# Which squared length belongs to which curve?

In a closed-shell Kohn–Sham calculation, a small perturbation mixes some empty space into each occupied orbital. The schematic follows one normalized orbital $\phi$, with real functions drawn as arrows and overlaps as scalar products. The admixture $a$ is perpendicular to $\phi$ and has length $u$; its two sample values are made large enough to see. The green arrows are trial orbitals $\tilde\phi$.

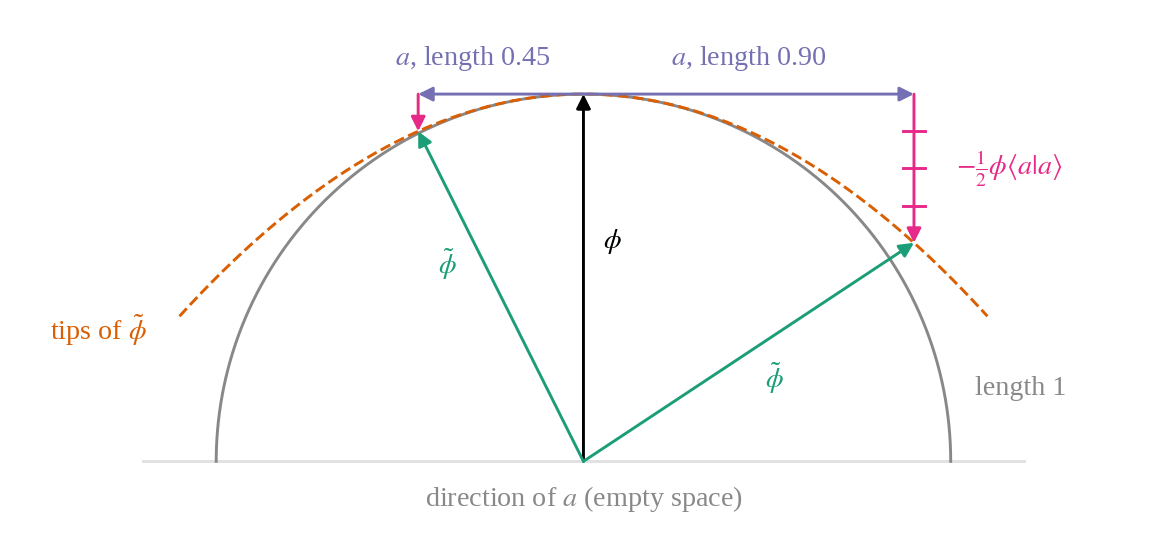

**The task.** Measure from the foot of the black arrow. Here are four formulas for a squared length:

- **P:** $1$
- **Q:** $1+u^2$
- **R:** $1-u^2+u^4$
- **S:** $1+\tfrac14u^4$

Three of them belong to the grey arc, the dashed curve and the level line along which the violet arrows run. Assign these three using shape alone. Then say where the fourth curve would run, and which change to the magenta step would produce it.

## The line of reasoning

**Start with the side of the arc.** The grey arc keeps a constant distance from the foot, so it is P. For $0<u<1$, formula R is smaller than 1, and its curve would run inside the arc. Both the dashed curve and the violet level lie outside, so R is the one not drawn.

**Then compare how they leave the arc.** All three lines touch at the top. The violet level separates first, while the dashed curve clings to the arc much longer. An excess that starts as $u^2$ must show before one that starts as $u^4$. The violet level is therefore Q, and the dashed curve is S.

**Check it with the magenta arrows.** The marks on the right-hand arrow cut it into pieces as long as the whole left-hand arrow. Count the pieces: that is how much the drop grows when $a$ doubles. The drop is thus quadratic in $u$, and it points down whichever way $a$ points. With a drop of $\tfrac12u^2$, Pythagoras gives

$$
u^2+\left(1-\tfrac12u^2\right)^2=1+\tfrac14u^4 .
$$

The $u^2$ terms have cancelled, leaving S. Now read the height of the right-hand green tip as a fraction of the black arrow, and combine it with the sideways 0.90. The length comes out near 1.08, a visible overshoot. On the left, S gives an excess length of only about 0.005, comparable to the thickness of the drawn line.

**Find the missing curve.** Double every magenta arrow, so that the drop is $u^2$:

$$
u^2+\left(1-u^2\right)^2=1-u^2+u^4 .
$$

This is R. To leading order, it falls short of the correct squared length by as much as Q exceeds it. The factor one half is needed because a squared length contains the component along $\phi$ twice, so each small reduction of that component counts double.

## What the small drop does to the energy

Let $H$ be the Kohn–Sham operator of the unperturbed state, with $H\phi=\varepsilon\phi$. Hold it fixed for a moment. For two electrons in $\tilde\phi$, the orbital energy changes through second order by

$$
2\langle a|H|a\rangle-2\varepsilon\langle a|a\rangle
=2\langle a|H-\varepsilon|a\rangle .
$$

The violet step supplies the first term on the left. The magenta step supplies the second: it removes a little of $\phi$, and with it a little of the energy $\varepsilon$. Although the magenta arrow is second order in $a$, its energy contribution is of the same order as that of the violet one.

A shift of the energy zero shows why both are needed. Add a constant $C$ to $H$, and hence to $\varepsilon$. Without the magenta step, the energy change would acquire $2C\langle a|a\rangle$, because stopping at the violet tip also adds a fraction of an electron. With the step, $C$ drops out of the second-order change.

In the full self-consistent problem, the altered density adds a further second-order term from the Hartree and exchange–correlation energy. The normalization argument stays the same. The remaining gap between the dashed curve and the arc starts at fourth order, so it cannot affect a second derivative of the energy at $a=0$.